Pairing energy from hydrogen desorption rates on Si(100)-2×1

1. The readings and the question

A silicon surface covered with monohydride is held at T = 780 ± 5 K, and H₂ leaves it. The coverage θ is the number of H atoms divided by the number of surface Si atoms, so θ = 1 is the full monohydride. The desorption rate is r = −dθ/dt. The following readings were made for this exercise and rounded as data are:

a: θ = 1, r_a = 0.190 ± 0.004 s⁻¹
b: θ_b = 0.100 ± 0.002 , r_b = 0.0121 ± 0.0003 s⁻¹
c: θ_c = 0.0200 ± 0.0005 , r_c = 0.00130 ± 0.00006 s⁻¹

The ± values are standard uncertainties, taken as independent. The coverage in reading a is taken as exactly 1; problem 2 relaxes this.

Two parameters are wanted: the rate constant k for loss of H₂ from a doubly occupied dimer, and the pairing energy ε. Readings a and b will determine them. Reading c is held back as a test.

Stop and predict. Between a and b the coverage falls by a factor 10. By what factor would the rate fall for first-order desorption, and by what factor for second-order?

First order gives 10, second order gives 100. The readings give 15.7, which lies between the two. Neither order alone fits the two readings; the model below joins the two.

2. The model

Each surface dimer has two equivalent sites, one on each Si atom. Let θ₀, θ₁ and θ₂ be the fractions of dimers that hold no, one and two H atoms. Counting dimers and atoms gives

θ₀ + θ₁ + θ₂ = 1, θ = θ₂ + θ₁/2.

The premises are:

• Turning two singly occupied dimers into one doubly occupied and one empty dimer lowers the energy by ε ≥ 0. Different dimers do not interact.
• H atoms exchange between dimers fast enough to keep the populations in equilibrium at each θ.
• H₂ leaves only from doubly occupied dimers, each with the same rate constant k, and does not return.

One desorption event turns a doubly occupied dimer into an empty one. With N dimers there are 2N sites, so the loss of two atoms lowers θ by 1/N. Hence

r = k θ₂.

Everything now depends on how θ₂ follows from θ.

3. Equilibrium between the dimers

Write s = θ₁/2 and K = exp(ε/k_BT), where k_B is the Boltzmann constant. At fixed θ the counting rules leave one free variable:

θ₂ = θ − s, θ₀ = 1 − θ − s.

Stop and predict. A singly occupied dimer can hold its atom on either side. Does this extra freedom raise or lower the number of pairs?

It favours single occupation and so lowers the number of pairs. The number of arrangements of N dimers is N!/(N₀! N₁! N₂!) multiplied by 2^N₁. For large N, Stirling's formula gives the free energy per dimer, up to a constant at fixed θ:

F/(N k_BT) = −θ₂ ln K + θ₀ ln θ₀ + θ₂ ln θ₂ + 2s ln s.

The factor 2^N₁ has turned θ₁ ln θ₁ into 2s ln s. Differentiate with respect to s, using dθ₂/ds = dθ₀/ds = −1:

ln K − ln θ₂ − ln θ₀ + 2 ln s = 0.

The second derivative, 1/θ₂ + 1/θ₀ + 2/s, is positive, so this is the minimum. Therefore

θ₂θ₀ = K s², or θ₂θ₀/(θ₁/2)² = exp(ε/k_BT).

The half in the bracket comes from the two positions of a single atom. With θ₂ and θ₀ written in terms of s, the condition is quadratic:

(K − 1)s² + s − θ(1 − θ) = 0.

Its non-negative root, in a form that also holds at K = 1, is

s = 2θ(1 − θ)/(1 + D), D = √[1 + 4(K − 1)θ(1 − θ)].

The rate law is then r = k(θ − s).

4. The two orders

Stop and predict. What happens to r when Kθ is large, and what happens when it is small?

Large Kθ. Since θ₂ ≤ θ and θ₀ ≤ 1 − θ, equilibrium gives K s² ≤ θ(1 − θ). Hence

1 − θ₂/θ = s/θ ≤ √[(1 − θ)/(Kθ)].

The right side tends to zero as Kθ grows, so r → kθ. This is the first-order law.

Small Kθ. Because K ≥ 1, θ is then small too and θ₀ → 1. Equilibrium gives θ₂/θ ≤ Kθ/θ₀, which tends to zero. Nearly all atoms are single, s/θ → 1, and

r → kKθ² = k exp(ε/k_BT) θ².

This is the second-order law. Its rate coefficient contains the product kK, so rates from this limit alone cannot separate k from K. Rates from the first-order limit alone give k and leave K undetermined. 

5. Inverting the readings

Stop and predict. Which of the two parameters can be read from a without knowing the other?

At θ = 1 every dimer is doubly occupied, whatever K is. So θ₂ = 1 and

k = r_a = 0.190 ± 0.004 s⁻¹.

Reading b now gives the doubly occupied fraction directly:

θ₂ = r_b/r_a = 0.0637.

The other populations follow from counting:

s = θ_b − θ₂ = 0.0363, θ₀ = 1 − 2θ_b + θ₂ = 0.864.

Equilibrium then delivers K without any fitting:

K = θ₂(1 − 2θ + θ₂)/(θ − θ₂)² = 41.7.

The pairing energy is

ε = k_BT ln K = 0.251 eV.

Two checks on the data belong here. The model with ε ≥ 0 requires θ² ≤ θ₂ < θ at reading b. The lower limit is K = 1, and the upper limit is approached as K → ∞. The fraction 0.0637 lies between 0.0100 and 0.100, as required.

6. How errors carry through

Stop and predict. The rates are known to a few per cent. Will K be known as well as that?

Take the logarithm of the formula for K and differentiate, treating θ₂ and θ as independent readings:

d ln K = A d ln θ₂ − B d ln θ,

A = 1 + θ₂/θ₀ + 2θ₂/s,
B = 2θ/θ₀ + 2θ/s.

The terms with s in the denominator come from the difference θ − θ₂. When most atoms are paired, this difference is small and its relative error is large. At reading b,

A_b = 4.58, B_b = 5.74.

Since A is positive, K rises with θ₂ at fixed θ, and one value of θ₂ belongs to one value of K. The solution is unique.

Let σ_a, σ_b and σ_θ be the relative uncertainties of r_a, r_b and θ_b. They are 2.1 %, 2.5 % and 2.0 %. Because θ₂ = r_b/r_a, independent errors give, to first order,

σ(ln K)² = A_b²(σ_a² + σ_b²) + B_b²σ_θ².

The result is σ(ln K) = 0.19. The relative error of K is larger than that of any of the three readings.

The energy depends on the logarithm of K. The formula for K contains no temperature, so an error in T enters ε through the factor k_BT alone:

σ(ε)² = [k_BT σ(ln K)]² + [ε σ(T)/T]².

The two contributions are 13 meV and 1.6 meV. Thus

ε = 0.251 ± 0.013 eV.

The errors of k and K are not independent, because r_a enters both. If r_a is read too high, k comes out too high and K too low. The covariance of ln k and ln K is −A_bσ_a², and the correlation coefficient is −0.51.

7. Would half coverage be a better place to measure?

Stop and predict. Suppose reading b were replaced by one at θ = 1/2, with the same relative uncertainties. Would K improve?

At θ = 1/2 the counting rules give θ₂ = θ₀, and equilibrium gives θ₂/s = √K. Inserting these ratios yields

A = 2(1 + √K), B = 2(1 + √K)²/√K.

For the inferred K these are 14.9 and 17.2. The uncertainty σ(ln K) would become 0.60, compared with 0.19 at reading b. Under the stated condition, half coverage is the worse choice: more atoms are paired there, and K must be found from a relatively smaller unpaired remainder.

8. Testing the reading held back

Stop and predict. Use k and K to calculate the rate at θ_c before comparing it with reading c.

The quadratic solution gives θ₂ = 0.00714 at θ_c, and so r = 0.00136 s⁻¹.

The uncertainty of this prediction needs the correlation found above. At fixed θ, the relation d ln K = A d ln θ₂ gives ∂ln θ₂/∂ln K = 1/A. At fixed K, the same differential gives the local order

n = ∂ln r/∂ln θ = B/A.

Let A_c and n_c be the values at θ_c. Combining all four readings that enter the prediction,

d ln r = (1 − A_b/A_c) d ln r_a + (A_b/A_c) d ln r_b − (B_b/A_c) d ln θ_b + n_c d ln θ_c.

The first coefficient is a difference because r_a acts twice: directly through k, and in the opposite sense through K. With A_c = 2.12 and n_c = 1.49, adding the independent terms in quadrature gives a prediction of

r = 0.00136 ± 1.2 × 10⁻⁴ s⁻¹.

The reading is 0.00130 ± 0.00006 s⁻¹. The difference is smaller than one combined standard uncertainty, so reading c agrees with the model and the inferred parameters.

The test of reading c is shown here on the full rate curve r = kθ₂, drawn with its two limiting laws for T = 780 K, k = 0.190 s⁻¹ and K = 41.7. Readings a and b lie on the curve because they fixed k and K, whereas c, the leftmost point, was not used and still falls close to it. The curve approaches the second-order line at low coverage and the first-order line towards saturation, and both b and c lie in the bend between them.

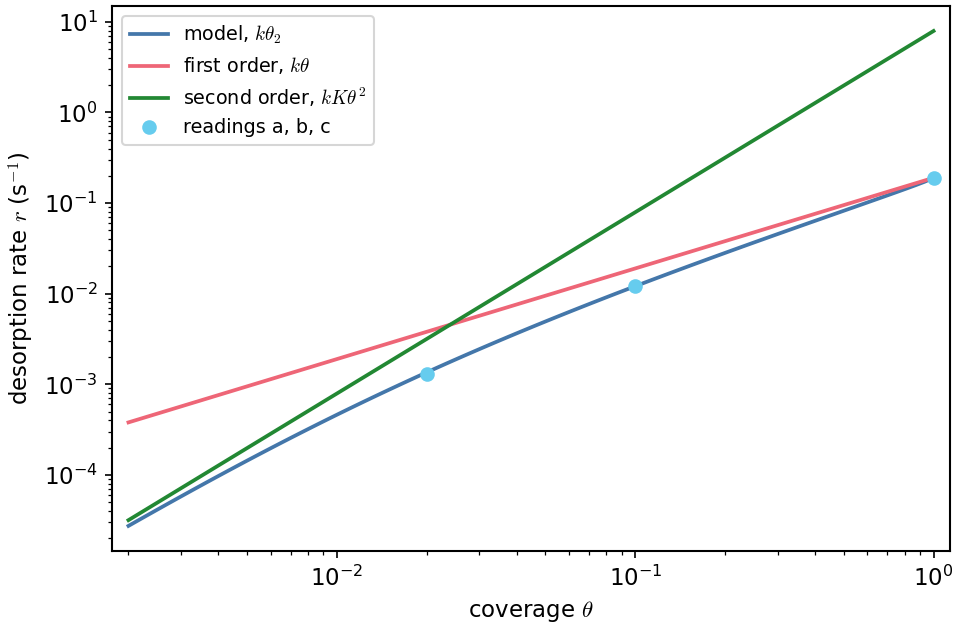

9. Where the order changes

Define the crossover as the coverage at which n = 3/2 on the low-coverage side. First let θ → 0 and K → ∞ with x = Kθ fixed. Then θ₀ → 1. With y = θ₂/θ, the equilibrium condition and the local order become

y/(1 − y)² = x, n = 2/(1 + y).

Stop and predict. What fraction of the atoms is paired at the crossover?

Setting n = 3/2 gives y = 1/3, so one third of the atoms are paired. It follows that x = 3/4, and

θ_cross = (3/4)/K.

For the inferred K this is 0.0180. Solving n = 3/2 with the complete expressions for A and B gives 0.0188. In the limiting formula θ_cross is proportional to 1/K, so its relative uncertainty is that of K, 19 %.

A second feature appears near saturation. Put θ = 1 − h and let h → 0 at fixed K. The quadratic gives s → h, hence θ₂ → 1 − 2h. The local order returns to 2, although r itself approaches kθ. The reason is that each missing atom spoils a whole dimer. A logarithmic slope near 1 therefore requires Kθ(1 − θ) to be large: then D is large, and n = (θ/θ₂)[1 − (1 − 2θ)/D] tends to 1.

10. Problems with answers

Problem 1. One analyst applies r = kθ to reading b. Another takes k from reading a and applies r = kKθ² to reading c. What do they find?

Answer. The first finds k = r_b/θ_b = 0.121 s⁻¹, which is below r_a because part of the hydrogen is unpaired. The second finds K = r_c/(r_aθ_c²) = 17.1, which is below 41.7. Each has used a limiting law at a coverage where the local order, 1.25 at b and 1.49 at c, lies between the limits.

Problem 2. The surface in reading a was in fact short of saturation by h = 0.002, while θ_b was calibrated independently. How does ε shift?

Answer. For small h at fixed K, reading a gives r_a = k(1 − 2h), so the true ln k is higher by 2h. Then θ₂ = r_b/k is lower at reading b, and ln K shifts by −2hA_b. To first order in h, the corrected ε is lower by 2hA_bk_BT = 1.2 meV.

Problem 3. Let k = ν exp(−E/k_BT) with constant ν and E, and let ε be independent of temperature. Find the apparent activation energy at fixed θ, defined as E_app = −∂ln r/∂(1/k_BT).

Answer. Since ln K = ε/k_BT and ∂ln θ₂/∂ln K = 1/A,

E_app = E − ε/A.

As θ → 0 at fixed K, A → 1 and E_app → E − ε. As K → ∞ at fixed θ between 0 and 1, A → ∞ and E_app → E. For the inferred parameters the lowering ε/A is 0.0547 eV at θ_b and 0.118 eV at θ_c. The change of order is thus accompanied by a change of apparent activation energy, and the same pairing energy governs both.